# Gauge dependence of the Dirac Ek amplitude, carried through to the C²⁺ line at 190.9 nm

**Conventions.** I use SI units and electron charge $-e$. The one-electron Hamiltonian is $h=c\,\boldsymbol\alpha\cdot\mathbf p+\beta mc^2+V(r)$. The field varies as $e^{-i\omega t}$ and drives absorption from $a$ to $b$, with $\omega_{ba}=(E_b-E_a)/\hbar>0$. I write $q=\omega/c$, $x=qr$, $Y=Y_{k\mu}$ with $k\ge1$, and

$$\chi=j_k(qr)\,Y,\qquad \mathbf L=\frac1q\nabla\chi,\qquad \mathbf N=\frac{\nabla\times\nabla\times(\mathbf r\chi)}{q\sqrt{k(k+1)}}.$$

Minimal coupling gives the interaction $e(c\,\boldsymbol\alpha\cdot\mathbf A-\Phi)$. I divide it by $ec$ and drop the common field amplitude. A bracket $\langle\cdot\rangle$ without labels means $\langle b|\cdot|a\rangle$.

## Problem 1. One amplitude for a family of gauges

Start from the Coulomb-gauge potentials $\mathbf A=\mathbf N$, $\Phi=0$. Apply the gauge function $\Lambda=-(G/q)\chi$ with a real number $G$. Find the amplitude $M(G)$ and the components of $\mathbf N$ and $\mathbf L$.

**Solution.** As a curl, $\mathbf N$ has no divergence, so the starting potentials do satisfy the Coulomb condition. The gauge change is

$$\mathbf A'=\mathbf N+\nabla\Lambda=\mathbf N-G\mathbf L,\qquad \Phi'=-\partial_t\Lambda=i\omega\Lambda=-icG\chi .$$

I insert both into $\boldsymbol\alpha\cdot\mathbf A'-\Phi'/c$ and collect powers of $G$:

$$M(G)=M_C+G\,M_{\rm long},\qquad M_C=\langle\boldsymbol\alpha\cdot\mathbf N\rangle,\qquad M_{\rm long}=\langle i\chi-\boldsymbol\alpha\cdot\mathbf L\rangle .$$

The sign of $G$ is tied to my choice of $\Lambda$.

For the components I use $\nabla^2\chi=-q^2\chi$, which gives

$$\nabla\times\nabla\times(\mathbf r\chi)=\nabla\,\partial_r(r\chi)+q^2\mathbf r\chi .$$

The radial part is $\partial_r^2(r\chi)+q^2r\chi=k(k+1)\chi/r$, by the radial Helmholtz equation. The tangential part comes from $\nabla Y$. With $j_k=j_k(x)$ and a prime for $d/dx$,

$$\mathbf N=\sqrt{k(k+1)}\,\frac{j_k}{x}\,\hat{\mathbf r}Y+\frac{j_k'+j_k/x}{\sqrt{k(k+1)}}\,r\nabla Y,\qquad
\mathbf L=j_k'\,\hat{\mathbf r}Y+\frac{j_k}{x}\,r\nabla Y .$$

## Problem 2. The velocity form and the length form

Take $qr\ll1$ over the extent of the orbitals. Show that $G=0$ gives the velocity form and that $G_B=\sqrt{(k+1)/k}$, the Babushkin gauge, gives the length form.

**Solution.** *Coulomb gauge.* To leading order $j_k=x^k/(2k+1)!!$. Both components of $\mathbf N$ then share one prefactor:

$$\mathbf N\to\sqrt{\frac{k+1}{k}}\,\frac{x^{k-1}}{(2k+1)!!}\,(k\,\hat{\mathbf r}Y+r\nabla Y)
=\sqrt{\frac{k+1}{k}}\,\frac{q^{k-1}}{(2k+1)!!}\,\nabla(r^kY).$$

Since $(i/\hbar)[h,\mathbf r]=c\,\boldsymbol\alpha$, the operator $c\,\boldsymbol\alpha$ is the Dirac velocity, and

$$M_C\to\sqrt{\frac{k+1}{k}}\,\frac{q^{k-1}}{(2k+1)!!}\,\langle\boldsymbol\alpha\cdot\nabla(r^kY)\rangle .$$

To reach the nonrelativistic operator, I set the lower spinor to $\boldsymbol\sigma\cdot\mathbf p/(2mc)$ times the upper one. With $\mathbf F=\nabla(r^kY)$, the operator between upper spinors is

$$\frac{(\boldsymbol\sigma\cdot\mathbf F)(\boldsymbol\sigma\cdot\mathbf p)+(\boldsymbol\sigma\cdot\mathbf p)(\boldsymbol\sigma\cdot\mathbf F)}{2mc}=\frac{\mathbf F\cdot\mathbf p}{mc}.$$

The other terms contain $\nabla\cdot\mathbf F$ or $\nabla\times\mathbf F$. Both vanish, because $r^kY$ is harmonic and $\mathbf F$ is a gradient. This is the velocity form.

*Babushkin gauge.* I use $j_k'=k\,j_k/x-j_{k+1}$ in both components of $\mathbf N-G_B\mathbf L$. Every $j_k$ cancels:

$$\mathbf N-G_B\mathbf L=\frac{j_{k+1}}{\sqrt{k(k+1)}}\left[(k+1)\,\hat{\mathbf r}Y-r\nabla Y\right].$$

This vector potential starts at $q^{k+1}$. The scalar term $iG_B\chi$ starts at $q^k$, so it leads:

$$M(G_B)\to i\sqrt{\frac{k+1}{k}}\,\frac{q^k}{(2k+1)!!}\,\langle r^kY\rangle .$$

This is the length form; its prefactor is $iq$ times that of the velocity form.

## Problem 3. When the longitudinal part vanishes

(a) Let $a$ and $b$ be bound eigenstates of the same $h$ with local $V$. Find $M_{\rm long}$ for any $\omega>0$. (b) Let the two orbitals instead obey $h_a=h_0+U_a$ and $h_b=h_0+U_b$, where $h_0$ has a local potential and the Hermitian operators $U$ may be nonlocal. (c) Check (a) on the 1s$_{1/2}$ and 2p$_{3/2}$ states of a point nucleus with charge number $Z=$ 6.

**Solution.** (a) The transition density $\rho=\psi_b^\dagger\psi_a$ and current $\mathbf j=c\,\psi_b^\dagger\boldsymbol\alpha\psi_a$ obey the continuity equation $\nabla\cdot\mathbf j=-i\omega_{ba}\rho$. I multiply by $\chi$ and integrate by parts. The surface term vanishes for bound states, so

$$c\,\langle\boldsymbol\alpha\cdot\nabla\chi\rangle=i\omega_{ba}\langle\chi\rangle
\quad\Longrightarrow\quad
\langle\boldsymbol\alpha\cdot\mathbf L\rangle=i\,\frac{\omega_{ba}}{\omega}\langle\chi\rangle .$$

Hence

$$M_{\rm long}=i\left(1-\frac{\omega_{ba}}{\omega}\right)\langle\chi\rangle .$$

It vanishes at $\omega=\omega_{ba}$, and $M(G)$ is then the same for every $G$. Both premises enter: a common local Hamiltonian, and a photon energy equal to the difference of its eigenvalues.

(b) The eigenvalue equations now give

$$(E_b-E_a)\langle\chi\rangle=\langle h_b\chi-\chi h_a\rangle=-i\hbar\omega\langle\boldsymbol\alpha\cdot\mathbf L\rangle+\langle U_b\chi-\chi U_a\rangle,$$

so that

$$M_{\rm long}=i\left(1-\frac{\omega_{ba}}{\omega}\right)\langle\chi\rangle+\frac{i}{\hbar\omega}\langle U_b\chi-\chi U_a\rangle .$$

At resonance the second term remains. It is zero for a common local $U$, which commutes with $\chi$. Different potentials for the two orbitals, or a nonlocal exchange potential, can make it nonzero.

(c) I write the spinors as $\psi=r^{-1}(P\,\Omega_\kappa,\ iQ\,\Omega_{-\kappa})$ with $\sigma_r\Omega_{-\kappa}=-\Omega_\kappa$. After the common angular factor is removed, the claim of (a) reads

$$\frac{\langle\boldsymbol\alpha\cdot\mathbf L\rangle}{i\langle\chi\rangle}
=-\frac{\int\left[\frac{dj_k}{dr}(P_bQ_a-Q_bP_a)+(\kappa_a-\kappa_b)\frac{j_k}{r}(P_bQ_a+Q_bP_a)\right]dr}{q\int j_k\,(P_bP_a+Q_bQ_a)\,dr}=\frac{\omega_{ba}}{\omega}.$$

For these two nodeless states, with $\gamma=\sqrt{\kappa^2-Z^2\alpha^2}$ and $\alpha$ the fine-structure constant,

$$P\propto r^{\gamma}e^{-Zr/(|\kappa|a_0)},\qquad \frac QP=-\frac{|\kappa|-\gamma}{Z\alpha},\qquad E=mc^2\frac{\gamma}{|\kappa|},$$

where $\kappa_a=-1$ and $\kappa_b=-2$. With $k=1$, numerical integration of the middle expression gives 1.00000 at $\omega=\omega_{ba}$ and 0.500000 at $\omega=2\omega_{ba}$, as the right side demands.

## Problem 4. Many electrons in a finite configuration space

Let $H=H_0+v$ with $H_0=\sum_i h(i)$ and an interaction $v$ that commutes with functions of the positions. Build configurations from eigenorbitals of $h$, and let $\Pi$ project on the chosen space. The states $|0\rangle$ and $|u\rangle$ are eigenstates of $\Pi H\Pi$ in that space, and $\hbar\omega=E_u-E_0$. Find $M_{\rm long}$.

**Solution.** Let $X=\sum_i\chi(\mathbf r_i)$ and $v_\Pi=\Pi v\Pi$. The operators of Problem 1 become sums over electrons, and the commutator of $h$ with $\chi$ gives

$$\Big\langle u\Big|\sum_i\boldsymbol\alpha_i\cdot\mathbf L_i\Big|0\Big\rangle=\frac{i}{\hbar\omega}\langle u|[H_0,X]|0\rangle .$$

Because the configurations are eigenstates of $H_0$, it commutes with $\Pi$. Within the space $H_0=\Pi H\Pi-v_\Pi$, so

$$\langle u|[H_0,X]|0\rangle=\hbar\omega\langle u|X|0\rangle-\langle u|[v_\Pi,X]|0\rangle .$$

The terms with $\hbar\omega$ cancel in $M_{\rm long}$, which leaves

$$M_{\rm long}=\frac{i}{\hbar\omega}\,\langle u|[v_\Pi,X]|0\rangle .$$

If $\Pi$ commutes with $X$, then $[v_\Pi,X]$ acts in the space as $\Pi[v,X]\Pi=0$, and the gauges agree. A truncated space need not have this property. Matching $\omega$ to the many-electron energy difference is then not enough, since the one-electron operator $\boldsymbol\alpha$ carries the energies of $H_0$ while the states carry those of $H$.

## Problem 5. The C²⁺ intercombination line

Treat the 190.9 nm line as the E1 transition between 2s² ¹S₀ and 2s2p ³P₁ of an isolated C²⁺ ion, such as an emitter in a carbon process plasma with the plasma fields left out. Use a space with 2s² ($J=0$) and the two $J=1$ states 2s2p$_{1/2}$ and 2s2p$_{3/2}$. Find the emission rate as a function of $G$.

**Model.** All orbitals are eigenstates of one local $h$. I assume a common 2s–2p length integral $R=\int P_{2s}\,r\,P_{2p}\,dr$ for both $j$, with small components left out of it, and a spin-independent $v$. The 2p energies are $\bar\varepsilon-\zeta$ for $j=1/2$ and $\bar\varepsilon+\zeta/2$ for $j=3/2$. In this space $v$ has the values $v_0$ for 2s², $v_T$ for the triplet and $v_S$ for the singlet. The assumed parameters are:

| Quantity | Assumed value |
|---|---|
| orbital gap $g=\bar\varepsilon-\varepsilon_{2s}$ | 8 eV |
| interaction splitting $\Delta=v_S-v_T$ | 6 eV |
| spin–orbit parameter $\zeta$ | 7 meV |
| length integral $R$ | 0.6 Å |

The wavelength fixes $\hbar\omega=2\pi\hbar c/\lambda=$ 6.49 eV, and $v_0$ is adjusted so that the model reproduces it.

**Solution.** *Mixing.* With a common $R$, the line strengths from 2s to 2p$_j$ stand as $2j+1$, that is, 1 : 2. The combination with coefficients $(\sqrt{1/3},\sqrt{2/3})$ carries the whole length amplitude, so it is the singlet. The orthogonal triplet is $(-\sqrt{2/3},\sqrt{1/3})$, with the phases of the $j$ states chosen to suit. In the order triplet, singlet, and measured from $\varepsilon_{2s}+\bar\varepsilon+v_T$, the $J=1$ Hamiltonian is

$$\begin{pmatrix}-\zeta/2&\zeta/\sqrt2\\ \zeta/\sqrt2&\Delta\end{pmatrix}.$$

Its lower eigenvalue and the singlet weight $a^2$ of the lower state are

$$\epsilon=\tfrac12\left[\Delta-\tfrac{\zeta}{2}-\sqrt{(\Delta+\tfrac{\zeta}{2})^2+2\zeta^2}\right],\qquad
a^2=\frac{\zeta^2/2}{\zeta^2/2+(\Delta-\epsilon)^2}.$$

Here $a^2=$ 6.80 × 10⁻⁷. This admixture supplies the whole length amplitude of the line.

*Ratio of the gauges.* For $k=1$, $G_B=\sqrt2$. I keep the leading order in $qr$; the scale is $qR=$ 0.00197. By Problem 2 the ratio $\rho=M_C/M(G_B)$ equals $\langle u|[H_0,X]|0\rangle/(\hbar\omega\langle u|X|0\rangle)$, now with $X=\sum_i r_iY(i)$. Let $t$ be the triplet coefficient. Only the singlet connects to 2s² through $X$, hence

$$\rho=\frac{g\,a+(\zeta/\sqrt2)\,t}{\hbar\omega\,a}.$$

The singlet row of the eigenvalue equation reads $(\zeta/\sqrt2)\,t=(\epsilon-\Delta)\,a$. Therefore

$$\rho=\frac{g+\epsilon-\Delta}{\hbar\omega}=1-\frac{v_S-v_0}{\hbar\omega}.$$

The second form uses $\hbar\omega=g+v_T-v_0+\epsilon$ and agrees with Problem 4. The model has $v_S-v_0=$ 4.50 eV and $\rho=$ 0.307.

The spin–orbit term of the velocity operator must stay in. If I set both 2p energies to $\bar\varepsilon$ in the operator but keep the mixed state, the ratio becomes $g/\hbar\omega=$ 1.23. The difference survives as $\zeta\to0$: the dropped term and the amplitude $a$ are both proportional to $\zeta$, and their quotient tends to $-\Delta$.

*Rates.* The singlet has $|\langle0|\sum_i\mathbf r_i|S\rangle|^2=2R^2/3$. The E1 rate in length form is then

$$A_B=\frac{4\alpha\omega^3}{3c^2}\,a^2\,\frac{2R^2}{3}.$$

Emission has the same squared amplitude as absorption between the same two substates. Since $M(G)$ is linear in $G$ and equals $\rho M(G_B)$ at $G=0$,

$$A(G)=A_B\left[\rho+\frac{G}{\sqrt2}(1-\rho)\right]^2 .$$

| Gauge | $G$ | $A(G)$ in s⁻¹ |
|---|---|---|
| Coulomb (velocity) | 0 | 16.0 |
| intermediate | 1 | 108 |
| Babushkin (length) | $\sqrt2$ | 170 |

These rates belong to the model with its assumed parameters. The Coulomb value is 0.0945 times the Babushkin value, although $\omega$ equals the energy difference of the two model states. The cause is the truncated interaction: $v_S\ne v_0$ makes $[v_\Pi,X]$ nonzero.

The model's rate follows a parabola in $G$ that falls to zero at $G=$ −0.628 and keeps rising beyond the Babushkin value. The curve shows $A(G)$ at the fixed wavelength 190.9 nm, with $g=$ 8 eV, $\Delta=$ 6 eV, $\zeta=$ 7 meV and $R=$ 0.6 Å. The horizontal line is the gauge-independent rate for $v_S=v_0$ with the same $\omega$, $\Delta$, $\zeta$ and $R$; it meets the parabola at $G=\sqrt2$.

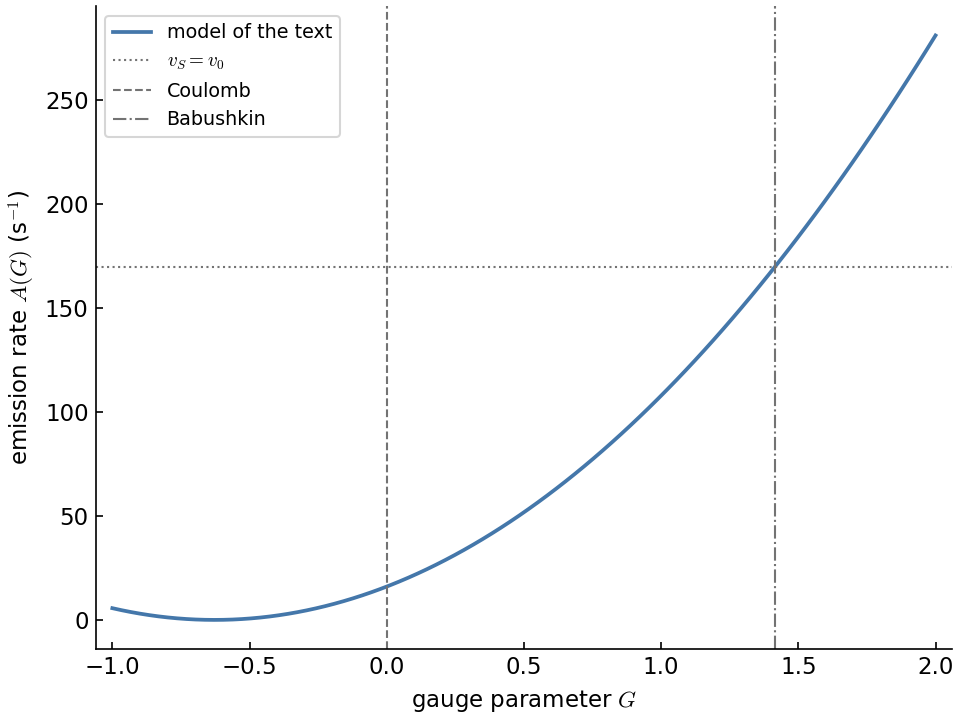

Agreement between the gauges would not certify the rate either. The ratio $\rho$ does not contain $R$, while $A_B$ grows as $R^2$. Two models with $v_S=v_0$ and different $R$ each give one rate for all $G$, and those two rates differ.